PROBLEM

One electron added to C60 is described by the T1u × hg model. Three real orthonormal orbital states |x⟩, |y⟩, |z⟩ span T1u. They do not depend on the nuclear positions, and they couple linearly to one hg mode with real dimensionless coordinates q1 to q5. The potential matrix is

U(q) = ½ħΩ (q1² + q2² + q3² + q4² + q5²) 1 + κ M(q),

where M is real, symmetric and traceless:

M11 = −q1/√6 + q2/√2
M22 = −q1/√6 − q2/√2
M33 = 2 q1/√6
M12 = q3/√2, M13 = q4/√2, M23 = q5/√2.

The coupling energy is assumed to be κ = 50 meV. At s = 0 the matrix M equals Λ = diag(λ1, λ2, λ3), with assumed values λ2 = 0.5 and λ3 = 1.0. Zero trace then gives λ1 = −1.50.

The nuclei are led along a prescribed path during the time 0 ≤ s ≤ L. The eigenvalues of M stay fixed while its eigenvectors turn. The real adiabatic states ξ1, ξ2, ξ3 are followed continuously, and their couplings are

F_jk(s) = ⟨ξ_j|dξ_k/ds⟩ = f(s) G_jk, f(s) = sin²(πs/L),

with G constant and antisymmetric. Two paths are given.

Path P: G12 = 0.02 fs⁻¹, G13 = 0.01 fs⁻¹, G23 = 0.02 fs⁻¹.
Path S: G12 = 0.03 fs⁻¹, G13 = G23 = 0.

(a) For each path, find the shortest duration L > 0 after which the distortion q returns to its start.
(b) Find the signs with which the three adiabatic states return.
(c) Run path P for the duration found for path S. Where does the molecule end?
(d) What does path P appear to do if state 3 is left out of the coupling matrix?

SOLUTION, AS NOTES IN THE MARGIN

Note 1. Does a path with such couplings exist?

Collect the adiabatic states as columns of an orthogonal matrix R, with R_ij = ⟨i|ξ_j⟩ and i = x, y, z. The orbital states do not depend on s, and the three of them are complete in this model. Hence F = RᵀR′, where the prime means d/ds. Differentiating RᵀR = 1 shows that F is antisymmetric.

Conversely, take the given F, solve R′ = RF from R(0) = 1, and set M(s) = R(s) Λ R(s)ᵀ. This matrix is symmetric and traceless, so it fixes the five coordinates:

q1 = √(3/2) M33, q2 = (M11 − M22)/√2, q3 = √2 M12, q4 = √2 M13, q5 = √2 M23.

Each path therefore exists in the space of the hg mode. Moreover, the sum of the squared coordinates equals tr M², which is constant here. The elastic term multiplies the unit matrix, so it changes neither the eigenvectors nor F.

Note 2. Which matrix is D, and where does its minus sign come from?

Let A = Rᵀ. Transposing R′ = RF gives A′ = FᵀA = −FA. Define D by A(L) = D A(0). With this convention the states end as

ξ_j(L) = Σ_k D_jk ξ_k(0).

If D is diagonal, D_jj is the sign with which state j returns. The opposite convention, R(L) = R(0) Dᵀ, contains the transpose and reverses the sign of the sine term found below.

Note 3. Why may the integral go straight into the exponent?

Write φ(s) for the integral of f from 0 to s. Since G commutes with its own powers,

d/ds exp(−φG) = −f G exp(−φG).

So A(s) = exp(−φ(s)G) A(0) solves A′ = −FA. No ordering along the path is needed, because F at one time commutes with F at any other. This step uses the constancy of G.

Note 4. How does the infinite series close?

Let w = √(G12² + G13² + G23²) > 0 and K = G/w. The characteristic polynomial of G is x³ + w²x. By the Cayley-Hamilton theorem G³ = −w²G, that is, K³ = −K and K⁴ = −K². With a = wφ(L),

exp(−aK) = 1 − K (a − a³/3! + …) + K² (a²/2! − a⁴/4! + …).

The brackets are sin a and 1 − cos a, so

D = 1 − (G/w) sin a + (G/w)² (1 − cos a).

G carries fs⁻¹, as w does, and φ carries fs. Hence G/w and a are pure numbers.

Note 5. When is D diagonal?

Introduce the unit vector v = (G23, −G13, G12)/w. Multiplying out gives K² = vvᵀ − 1. For j ≠ k,

D_jk = −K_jk sin a + v_j v_k (1 − cos a).

The first term is antisymmetric in j and k, the second symmetric. They cannot cancel in both D_jk and D_kj, so each must vanish separately.

First condition: K_jk sin a = 0 for every pair. At least one K_jk is nonzero, so sin a = 0 and a = nπ with n an integer.

Second condition: if n is even, 1 − cos a = 0 and D = 1. If n is odd, 1 − cos a = 2, and all products v1v2, v1v3, v2v3 must vanish. Then v has a single nonzero component, which means that a single one of G12, G13, G23 is nonzero.

Thus two or three nonzero couplings require a = 2πn, while a single one permits a = nπ.

Note 6. Why should D be diagonal at all?

Since R(0) = 1, the final matrix is M(L) = DᵀΛD. It equals Λ exactly when ΛD = DΛ, or

(λ_j − λ_k) D_jk = 0 for all j, k.

The three λ are distinct, so the off-diagonal elements must vanish. M determines q, as Note 1 shows. The distortion therefore returns if and only if D is diagonal. The quantised angle is a property of closed paths.

Note 7. The durations, part (a).

The integral of sin²(πs/L) from 0 to L is L/2, so a = wL/2.

Path P: w = √(0.02² + 0.01² + 0.02²) fs⁻¹ = 0.0300 fs⁻¹. Three couplings are nonzero, so the first return has a = 2π:

L_P = 4π/w = 419 fs.

Path S: w = 0.03 fs⁻¹, the same strength. One coupling is nonzero, so a = π is enough:

L_S = 2π/w = 209 fs.

The same w thus gives return times that differ by a factor of 2. What matters is how the strength is shared among the pairs of states.

Note 8. The signs, part (b).

Path P: a = 2π gives D = 1, and all three states return with their original sign.

Path S: v = (0, 0, 1), and the diagonal elements are D_jj = cos a + v_j² (1 − cos a). At a = π,

D = diag(−1, −1, 1).

States 1 and 2 change sign; state 3 does not. State 1 has the electronic energy κλ1 = −75.0 meV, against 25.0 meV for state 2 and 50.0 meV for state 3, so the lowest state is among those that change sign.

Note 9. What does path S go round?

Let θ = wφ(s). Multiplying out M = RΛRᵀ for path S gives

q2 = [(λ1 − λ2)/√2] cos 2θ, q3 = −[(λ1 − λ2)/√2] sin 2θ,

with q1 fixed and q4 = q5 = 0. While θ runs from 0 to π, the point (q2, q3) makes one full turn on a circle of radius 1.41. At the centre, M11 = M22 and M12 = 0, so states 1 and 2 are degenerate. Around it their energies differ by κ√2 √(q2² + q3²), which is linear in the distance: a conical intersection. The doubled angle explains why half a turn of the eigenvectors closes the path in q.

Note 10. Half a turn on path P, part (c).

With L = L_S, path P also has a = π. The sine term vanishes and D = 1 + 2K² = 2vvᵀ − 1. Its rows are

−0.111, −0.444, 0.889
−0.444, −0.778, −0.444
0.889, −0.444, −0.111.

This D is not diagonal, so the path is still open. The electronic matrix κM = κDᵀΛD has, in meV, the rows

43.5, −14.8, 7.41
−14.8, 10.2, 40.7
7.41, 40.7, −53.7.

Its eigenvalues are those of the start, but its eigenvectors have turned. The coordinates show the same:

start: q = (1.22, −1.41, 0, 0, 0)
end: q = (−1.32, 0.471, −0.419, 0.210, 1.15).

The molecule ends in an equally strong distortion with another orientation.

Note 11. Leaving out state 3, part (d).

Keep G12 of path P and drop G13 and G23. The remaining 2 × 2 matrix is a plain rotation with diagonal elements cos a′ and off-diagonal elements ∓sin a′, where a′ = G12L/2. It becomes diagonal first at a′ = π, so it suggests a return at

L = 2π/G12 = 314 fs

with a sign change of states 1 and 2. The full angle at that moment is a = wL/2 = 1.50 π, for which D is not diagonal. State 1 has become

ξ1(L) = 0.444 ξ1(0) + 0.444 ξ2(0) + 0.778 ξ3(0).

More than half of its weight, 0.605, lies on the state that was left out.

At the true return, L = L_P, the two-state matrix has the diagonal element cos a′ = −0.500, although D11 = 1. Both the duration and the signs from the truncated matrix are wrong for this path.

After which duration L does the distortion first return to its start? The plot shows the squared distance |q(L) − q(0)|² between the two ends of the path against L, with the couplings G_jk of each path and λ2 = 0.5, λ3 = 1.0 held fixed. Path S first comes back to zero at 209 fs and path P only at 419 fs; without state 3, path P seems to close at 314 fs, where its full curve is far from zero.

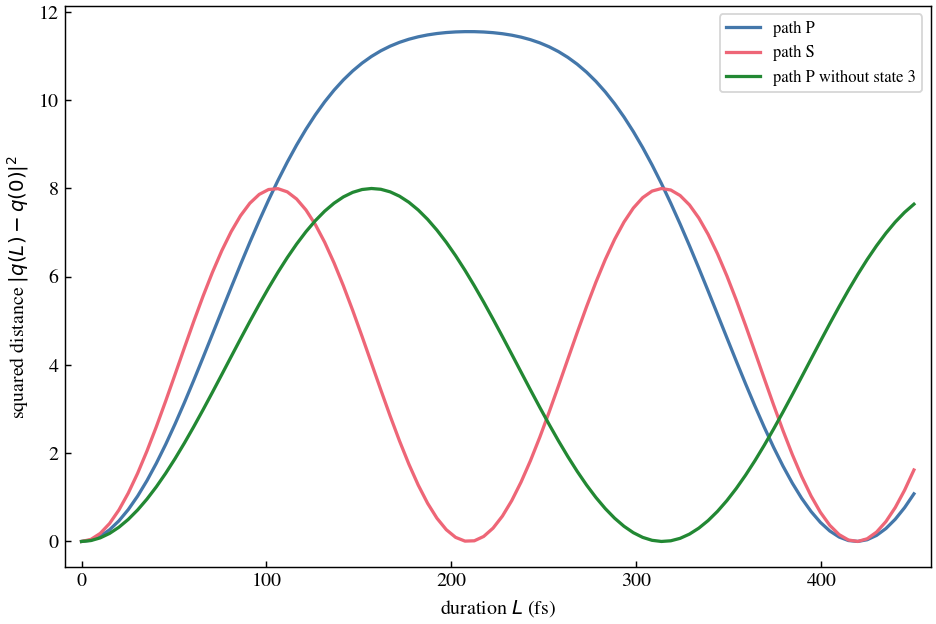

Note 12. What may be changed without changing the returned signs?

The timing: f enters through its integral alone. A constant f = ½ over the same L gives the same a and the same D.

The signs of the starting states: let Σ be a constant diagonal matrix of ±1. Replacing R by RΣ changes G to ΣGΣ and D to ΣDΣ. The squares of the G_jk, and with them w and a, stay as they are. So do the diagonal elements of D, and the returned signs do not depend on this choice.

ANSWERS

(a) L_P = 419 fs and L_S = 209 fs.
(b) Path P: +, +, +. Path S: −, −, +.
(c) In a distortion with the same eigenvalues but turned eigenvectors; the path is open.
(d) It appears to close after 314 fs with two sign changes, whereas it closes after 419 fs with none.